Where two crystals with slightly different lattice spacings meet, a row of parallel edge dislocations can take up the misfit. Marit and Temesgen are looking at the stress $\sigma_{zz}$, normal to the interface, calculated by linear elasticity for evenly spaced lines in an infinite isotropic medium. At each depth $z$, only the largest value along the interface is drawn.

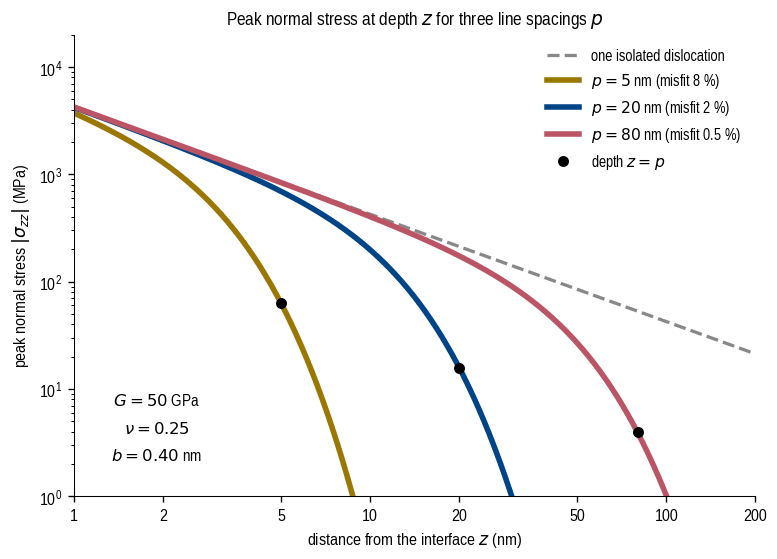

**Temesgen:** Three spacings, three decay laws. At 10 nm the olive curve has left the plot, the blue one is bending down, and the salmon one still nearly follows the isolated dislocation.

**Marit:** I see one law, drawn three times.

**Temesgen:** With such different slopes at the same depth?

**Marit:** Compare them at the same fraction of the spacing $p$ instead. That's what the black dots do. At each dot, measure the vertical drop from the dashed line.

**Temesgen:** The same length, all three times. On a logarithmic axis, that means the same reduction factor.

**Marit:** So the neighbours' cancellation depends only on $z/p$. The dashed line itself falls as $1/z$. Together:

$$|\sigma_{zz}|_{\text{peak}}=\frac{1}{p}\,F\!\left(\frac{z}{p}\right),$$

with one function $F$ for every spacing, if the elastic constants and the Burgers vector stay fixed.

**Temesgen:** Then I can make one curve from another. Divide $p$ by four, and every point moves to a quarter of its depth and four times its stress. The salmon curve meets the bottom edge at 1 MPa, so the blue one should pass through 4 MPa at a quarter of that depth.

**Marit:** Check it on the plot.

**Temesgen:** It does. Now a misfit of 1 %, which isn't drawn. That needs $p=40$ nm, half the salmon spacing. From the same bottom-edge point, I halve the depth and double the stress: 2 MPa at about 50 nm.

**Marit:** And you never needed a formula for $F$. But keep free surfaces far away: a film's thickness would be a second length, and $z/p$ alone would no longer fix the reduction.